# dV/dt immunity of a thyristor with circular emitter shorts

## 1. Structure, conventions and premises

A thyristor is a stack of four layers: a p-type anode emitter, an n-base, a p-base and an n-type cathode emitter. Let $V$ be the potential of the anode relative to the cathode. In the forward blocking state $V>0$, and the junction between the two bases, the *blocking junction*, is reverse biased. The junction between the p-base and the cathode emitter is called the *emitter junction*. An *emitter short* is an opening in the cathode emitter through which the p-base reaches the cathode metal.

Let $u$ be the local potential of the neutral p-base relative to the cathode, counted from equilibrium, so that $u>0$ is a forward bias of the emitter junction. The elementary charge is $q$ and Boltzmann's constant is $k$. The derivation rests on five premises.

- **P1, cell.** The shorts are discs of radius $a$ on a regular lattice. The lattice cell of area $A$ around each short is replaced by a concentric circle of the same area, with radius $b=\sqrt{A/\pi}>a$. The potential depends on the distance $r$ from the centre and not on the angle. No lateral current crosses the rim $r=b$.
- **P2, sheet.** The p-base is an ohmic sheet of uniform sheet resistance $R_s$, so the lateral current per unit width is $-\nabla u/R_s$. The cathode emitter is at cathode potential, and the short holds $u=0$ for $r\le a$.
- **P3, source.** The reverse bias of the blocking junction is taken equal to $V$ throughout the cell. The current of this junction is its charging current, described by a uniform differential capacitance per area $C$. Leakage and carriers injected by either emitter are left out of that current, and the gate carries no current.
- **P4, quasi-static base.** Below the threshold the emitter junction draws neither conduction current nor charging current from the p-base.
- **P5, criterion.** Triggering starts when the largest value of $u$ in the cell reaches a turn-on voltage $V_{\rm on}$.

On a triangular lattice of pitch $p$, each short owns a rhombus of side $p$ and area $\sqrt3\,p^2/2$. For this lattice P1 gives

$$b=p\sqrt{\frac{\sqrt3}{2\pi}}. \tag{1}$$

## 2. The current delivered by a rising voltage

> **Predict.** The anode voltage rises, and by P3 no carrier crosses the blocking junction. Are holes fed into the neutral p-base or drawn out of it, and at what rate per unit area?

A larger reverse bias widens the depletion layer. On its p side more acceptors are uncovered, and the holes that had neutralised them are pushed into the neutral p-base. Let $Q(V)$ be the magnitude of the depletion charge per area on either side. By definition $C=dQ/dV$, so the chain rule gives the current density fed into the p-base:

$$J=\frac{dQ}{dt}=C\,\frac{dV}{dt}. \tag{2}$$

It is positive for a rising voltage, and by P3 it is the same at every point of the cell.

To obtain $C$, take the blocking junction to be abrupt and one-sided. Its depletion layer, of width $W$, lies in an n-base of uniform donor density $N_D$ and permittivity $\varepsilon$, and does not reach the anode emitter. In the depletion approximation, Gauss's law makes the field fall linearly from $qN_DW/\varepsilon$ to zero across this layer. The integral of the field is the total potential drop,

$$V+V_{\rm bi}=\frac{qN_DW^2}{2\varepsilon},$$

where $V_{\rm bi}$ is the built-in voltage. Differentiation gives $dW/dV=\varepsilon/(qN_DW)$. Since $Q=qN_DW$,

$$C=\frac{\varepsilon}{W}=\sqrt{\frac{q\varepsilon N_D}{2(V+V_{\rm bi})}}. \tag{3}$$

The capacitance falls as $V$ rises. During a linear ramp that starts from a voltage $V_0$, the source $J$ is therefore largest at the first instant, when $C=C(V_0)$.

## 3. The lateral current

> **Predict.** Draw a circle of radius $r$ between the short and the rim. Is the current through it collected from the area inside the circle or from the area outside? Where does that current vanish?

Consider the ring between $r$ and $b$, whose area is $\pi(b^2-r^2)$. It receives the current density $J$ from the blocking junction. Nothing leaves through the emitter junction (P4), and nothing leaves through the rim (P1). Charge conservation then requires everything the ring receives to cross its inner edge. With $I(r)$ counted positive toward the short,

$$I(r)=\int_r^b J\,2\pi\rho\,d\rho=\pi J\,(b^2-r^2). \tag{4}$$

The current is collected from outside the circle. It vanishes at the rim and grows inward to $\pi J(b^2-a^2)$ at the edge of the short. The remaining current of the cell, $\pi Ja^2$, arrives directly under the short, where P2 holds $u=0$, and produces no lateral drop.

## 4. The potential of the p-base

> **Predict.** Toward the short the current grows while the circumference that carries it shrinks. Where is the potential steepest, and where is it highest?

By P2 the inward current per unit width is $(1/R_s)\,du/dr$. The width available at radius $r$ is the circumference $2\pi r$, so $I=(2\pi r/R_s)\,du/dr$. Solving for the slope and inserting (4) gives

$$\frac{du}{dr}=\frac{R_sI(r)}{2\pi r}=\frac{JR_s}{2}\left(\frac{b^2}{r}-r\right). \tag{5}$$

For $J>0$ the slope is positive in $a\le r<b$ and decreases steadily to zero at $r=b$. The potential is thus steepest at the edge of the short and highest at the rim.

Integrate (5) from the edge of the short, where $u(a)=0$. The term $b^2/r$ gives a logarithm and the term $r$ gives a square:

$$u(r)=JR_s\left[\frac{b^2}{2}\ln\frac{r}{a}-\frac{r^2-a^2}{4}\right]. \tag{6}$$

To check (6), multiply (5) by $r$, differentiate, and divide by $r$. The constant $b^2$ drops out and leaves

$$\nabla^2u=\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=-JR_s. \tag{7}$$

This is charge conservation in local form: the divergence of the sheet current $-\nabla u/R_s$ equals the source $J$. The profile (6) also meets both boundary conditions, $u(a)=0$ and $du/dr=0$ at $r=b$.

## 5. The threshold

> **Predict.** You now have the source (2), the profile (6) and the criterion P5. At which radius should the criterion be applied, and which quantities end up in the denominator of the critical ramp rate?

The criterion concerns the largest potential, which lies at the rim. Setting $r=b$ in (6) gives

$$u(b)=JR_sG,\qquad G=\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4}. \tag{8}$$

The factor $G$ has the dimension of an area and contains the whole dependence on the layout. The rim reaches $V_{\rm on}$ when the source reaches the critical current density

$$J_c=\frac{V_{\rm on}}{R_sG}.$$

By (2) the ramp rate that delivers this source is $J_c/C$. Triggering therefore starts at

$$\boxed{\left(\frac{dV}{dt}\right)_{\rm crit}=\frac{V_{\rm on}}{C\,R_s\left[\dfrac{b^2}{2}\ln\dfrac ba-\dfrac{b^2-a^2}{4}\right]}} \tag{9}$$

Equation (9) holds under P1 to P5 for any $b>a$. For a linear ramp with the capacitance (3), the value to insert is $C(V_0)$, because the source is largest at the start.

The product $\tau=CR_sG$ is a capacitance per area times a resistance times an area, which is a time. In terms of it, $u(b)=\tau\,dV/dt$. The critical ramp is the one that raises the anode voltage by $V_{\rm on}$ in the time $\tau$.

## 6. Which part of the cell raises the rim potential

> **Predict.** Feed the same small current into the sheet, first on a circle close to the short and then on a circle close to the rim. Which choice raises $u(b)$ more?

Allow a source $j(r)$ that varies with radius. The argument of Section 3 gives $I(r)=\int_r^b 2\pi\rho\,j(\rho)\,d\rho$, and Ohm's law gives

$$u(b)=R_s\int_a^b\frac{dr}{r}\int_r^b\rho\,j(\rho)\,d\rho.$$

The region of integration is $a\le r\le\rho\le b$. Exchange the order, so that $r$ runs from $a$ to $\rho$ at fixed $\rho$. The integral of $dr/r$ is then $\ln(\rho/a)$, and

$$u(b)=R_s\int_a^b j(\rho)\,\rho\,\ln\frac{\rho}{a}\,d\rho. \tag{10}$$

The ring at $\rho$ receives the current $2\pi\rho\,j\,d\rho$. In (10) this current is multiplied by $(R_s/2\pi)\ln(\rho/a)$, which is the resistance of the sheet between that ring and the short. Current fed in near the rim therefore raises $u(b)$ more.

For a uniform source, integration by parts gives

$$\int_a^b\rho\ln\frac\rho a\,d\rho=\left[\frac{\rho^2}{2}\ln\frac\rho a-\frac{\rho^2}{4}\right]_a^b=G,$$

which reproduces (8). The integrand is positive for $\rho>a$, so $G>0$ and the denominator of (9) is positive for every $b>a$. The positive weight in (10) also shows that raising the source anywhere in the annulus raises $u(b)$.

## 7. How the layout sets the immunity

> **Predict.** You may enlarge the shorts by a small fraction, or shrink the cell radius by the same fraction. Which change raises the critical rate more?

Differentiate $G$ with respect to each radius. In the derivative with respect to $b$, the terms $+b/2$ and $-b/2$ cancel:

$$\frac{\partial G}{\partial b}=b\ln\frac ba>0,\qquad \frac{\partial G}{\partial a}=-\frac{b^2-a^2}{2a}<0. \tag{11}$$

Smaller cells and larger shorts both lower $G$ and so raise the critical rate. Define the positive sensitivities $s_b=(b/G)\,\partial G/\partial b$ and $s_a=-(a/G)\,\partial G/\partial a$. From (11),

$$s_b-s_a=\frac1G\left[b^2\ln\frac ba-\frac{b^2-a^2}{2}\right]=2.$$

To first order in a fraction $\delta$, enlarging $a$ raises the critical rate by the fraction $s_a\delta$, while shrinking $b$ raises it by $(s_a+2)\delta$. Shrinking the cell gains more.

> **Predict.** Two layouts give the same fraction of the cathode area to shorts. One has a few large shorts and the other many small ones. Are their critical rates equal?

The shorted fraction is $f=a^2/b^2$. Substituting $\ln(b/a)=\tfrac12\ln(1/f)$ and $b^2-a^2=b^2(1-f)$ in (8) gives

$$G=\frac{b^2}{4}\left[\ln\frac1f-1+f\right]. \tag{12}$$

At fixed $f$ the bracket is constant, so the critical rate is proportional to $1/b^2$. Halving both radii multiplies it by four and leaves the total emitter area unchanged.

Two limits follow from these forms. If $a\to0$ at fixed $b$, the logarithm in (12) diverges and the critical rate tends to zero. If instead the emitter is a narrow ring of width $d=b-a\ll a$, expand $G$ about $b=a$. There $G$ and $\partial G/\partial b$ vanish, and $\partial^2G/\partial b^2=\ln(b/a)+1$ equals one. Hence $G\to d^2/2$, and the critical rate tends to $2V_{\rm on}/(CR_sd^2)$.

## 8. The turn-on voltage at a higher temperature

To give $V_{\rm on}$ a temperature dependence, add a model of the emitter junction. Let the hole current density that it draws from the p-base follow the ideal diode law,

$$J_E(u)=J_S\left(e^{qu/kT}-1\right),\qquad J_S=\kappa\,T^3e^{-E_g/kT}. \tag{13}$$

Here $J_S$ is taken proportional to the square of the intrinsic carrier density of a non-degenerate semiconductor with parabolic bands. The coefficient $\kappa$ and the band gap $E_g$ are taken independent of temperature. Define $V_{\rm on}$ as the bias at which the forward term $J_Se^{qu/kT}$ reaches a fixed level $J_{\rm on}$, the same at all temperatures. In this section (13) serves to fix $V_{\rm on}$, and P4 still keeps $J_E$ out of the current balance.

> **Predict.** The definition gives $V_{\rm on}=(kT/q)\ln(J_{\rm on}/J_S)$. Heating increases the prefactor, but it also increases $J_S$. Which effect wins?

Insert $J_S$ from (13) and separate the exponential:

$$V_{\rm on}=\frac{E_g}{q}+\frac{kT}{q}\ln\frac{J_{\rm on}}{\kappa T^3}. \tag{14}$$

Differentiate, and use (14) again to replace the logarithm:

$$\frac{dV_{\rm on}}{dT}=-\frac{E_g/q-V_{\rm on}}{T}-\frac{3k}{q}.$$

Both terms are negative when $V_{\rm on}<E_g/q$. In that range the growth of $J_S$ wins, and heating lowers the turn-on voltage.

To remove $\kappa$ and $J_{\rm on}$, write $(V_{\rm on}-E_g/q)/T$ from (14) at $T$ and at a reference temperature $T_0$, and subtract. The difference is $-(3k/q)\ln(T/T_0)$. Solving for the value at $T$ gives

$$V_{\rm on}(T)=\frac{E_g}{q}-\frac{T}{T_0}\left[\frac{E_g}{q}-V_{\rm on}(T_0)\right]-\frac{3kT}{q}\ln\frac{T}{T_0}. \tag{15}$$

At fixed $C$, $R_s$ and layout, (9) makes the critical rate fall in the ratio $V_{\rm on}(T)/V_{\rm on}(T_0)$.

## 9. Relaxing two of the premises

### Currents into the emitter junction

> **Predict.** Drop P4, so that the emitter junction conducts according to (13) and has a constant capacitance per area $C_E>0$. Can a ramp slower than (9) now bring the base to $V_{\rm on}$?

With these two currents included, the local balance (7) becomes

$$C_E\frac{\partial u}{\partial t}=\frac{\nabla^2u}{R_s}+J(t)-J_E(u). \tag{16}$$

Keep the same boundary conditions and start from $u=0$. Suppose that the source never exceeds a positive value $J_m$, and let $u_m(r)$ be the profile (6) for that value. The difference $w=u-u_m$ obeys (16) with $w$ in the two derivative terms and $J-J_m$ in place of $J$.

Let $w_+=\max(w,0)$. Multiply the equation for $w$ by $w_+$, integrate over the annulus, and integrate the Laplacian by parts. The boundary terms vanish because $w=0$ at $r=a$ and $\partial w/\partial r=0$ at $r=b$. What remains is

$$\frac{C_E}{2}\frac{d}{dt}\int w_+^2\,dA=-\frac1{R_s}\int|\nabla w_+|^2\,dA-\int w_+\left[J_m-J+J_E(u)\right]dA.$$

Wherever $w_+>0$ we have $u>u_m\ge0$, so $J_E>0$ and the bracket is positive. The right side therefore cannot be positive. The integral of $w_+^2$ starts at zero, cannot grow and cannot be negative, so it stays zero. Hence $u\le u_m\le J_mR_sG$ at all times. If $J_m<J_c$, the base stays below $V_{\rm on}$: without P4, equation (9) is a lower bound on the rate needed to meet P5.

For a constant source there is also a bound from the other side. In a steady state with $u\le V_{\rm on}$ everywhere, (13) gives $J_E<J_{\rm on}$, so the net source $j=J-J_E$ exceeds $J-J_{\rm on}$. Equation (10) then gives $V_{\rm on}\ge u(b)>(J-J_{\rm on})R_sG$, that is, $J<J_c+J_{\rm on}$. The steady source $J_{\rm th}$ that just meets P5 is thus bracketed by

$$J_c\le J_{\rm th}<J_c+J_{\rm on}. \tag{17}$$

### Other currents across the blocking junction

> **Predict.** Restore P4, but let leakage and holes from the anode cross the blocking junction. Do they raise the critical rate or lower it?

Let the leakage be a uniform current density $J_L\ge0$. Let a constant fraction $\alpha_p$ of the anode current density, with $0\le\alpha_p<1$, reach the p-base as holes without delay. For vertical flow through the n-base, the anode current density equals the total current density $J$ at the blocking junction. Then $J=C\,dV/dt+J_L+\alpha_pJ$. The source is still uniform, so (8) holds and triggering starts at $J=J_c$. Solving for the rate gives

$$\left(\frac{dV}{dt}\right)_{\rm crit}=\frac{(1-\alpha_p)J_c-J_L}{C}, \tag{18}$$

provided the numerator is positive. Both currents lower the critical rate, and (18) reduces to (9) for $\alpha_p=0$ and $J_L=0$.

## 10. Numerical illustration: a silicon thyristor at 400 K

Take a model silicon thyristor that obeys P1 to P5 at $T=$ 400 K. Its shorts have radius $a=$ 50 µm and lie on a triangular lattice of pitch $p=$ 1 mm. The anode voltage rises linearly from $V_0=$ 100 V.

Two compiled values for silicon at $T_0=$ 300 K enter: the band gap, 1.12 eV (Wing 2021), and the static dielectric constant, 11.7 (Ioffe Institute). The model uses both unchanged at 400 K. The following parameters are assumed, so the results belong to the model:

- a p-base sheet resistance of 500 Ω per square at the operating temperature;
- an n-base donor density of 10¹⁴ cm⁻³;
- a built-in voltage of 0.5 V at the blocking junction;
- a turn-on voltage of 0.6 V at $T_0$, reached at a level $J_{\rm on}=$ 0.01 A/cm².

> **Predict.** Before reading the table, use (15) to estimate the turn-on voltage at 400 K. What fraction of the critical rate survives its drop?

| Quantity | From | Value |
|---|---|---|
| Cell radius $b$ | (1) | 525 µm |
| Shorted fraction $f$ | $a^2/b^2$ | 0.907 % |
| Layout factor $G$ | (8) | 0.256 mm² |
| Depletion width $W$ at $V_0$ | (3) | 36.1 µm |
| Capacitance $C(V_0)$ | (3) | 287 pF/cm² |
| Time $\tau$ | $CR_sG$ | 0.368 ns |
| Turn-on voltage at 400 K | (15) | 0.397 V |
| Critical source $J_c$ | $V_{\rm on}/(R_sG)$ | 0.310 A/cm² |

Dividing the turn-on voltage by $\tau$, as (9) prescribes, gives a critical rate of **1.08 kV/µs** at 400 K. With the turn-on voltage of 300 K and the same $C$, $R_s$ and layout, the rate would be 1.63 kV/µs. The lower turn-on voltage leaves 66.2 % of that value.

At the threshold, (4) gives a lateral current of 2.66 mA into each short. By (6), half of the rim potential is reached at $r=$ 130 µm, so that half of the drop occurs within the innermost 5.3 % of the emitter area. By (17), including the conduction of the emitter junction would raise the steady threshold source by less than $J_{\rm on}/J_c$, which is 3.2 %.

> **Predict.** A ramp of 1.5 kV/µs is applied. Does it start triggering at 400 K? If it does, how must the pitch change, at the same short radius, to recover the rate found with the higher turn-on voltage?

For this ramp (8) gives a rim potential of 0.551 V. That is below the assumed turn-on voltage at 300 K and above the turn-on voltage at 400 K, so triggering starts in the hot device.

By (9), the rate is recovered when $G$ is reduced in the same ratio as $V_{\rm on}$, to 0.169 mm². By (11), $G$ increases steadily with $b$, so one cell radius gives this value. Solving (8) for it yields $b=$ 447 µm, and (1) converts this to a pitch of 0.851 mm. The shorted fraction rises from 0.907 % to 1.25 %, and the critical rate of the model at 400 K becomes 1.63 kV/µs, above the applied ramp.

The pitch $p$ is varied in the figure, which shows the critical rate (9) for both turn-on voltages at fixed $a=$ 50 µm, $R_s=$ 500 Ω per square and $C=$ 287 pF/cm². Both curves fall somewhat faster than $1/p^2$, and the rate at 400 K is 66.2 % of the other at every pitch. At $p=$ 1 mm the applied ramp lies between the two curves, while at the reduced pitch of 0.851 mm it lies below both.

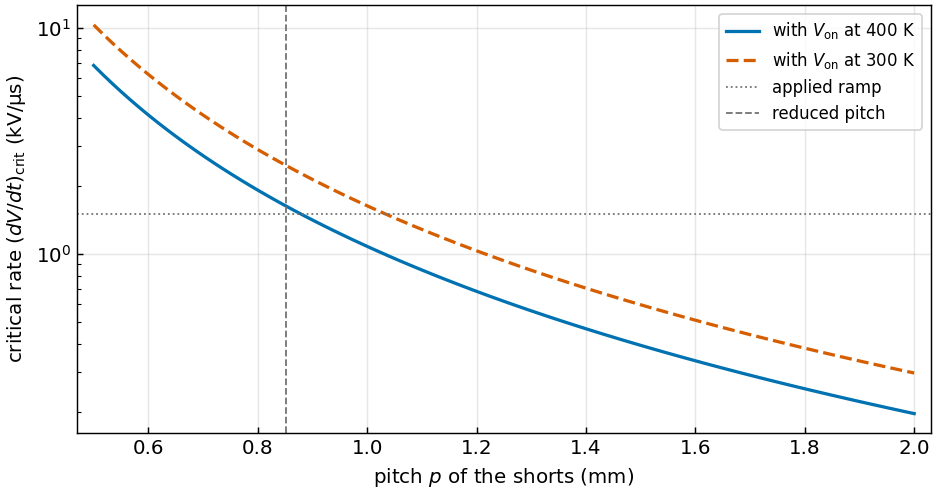

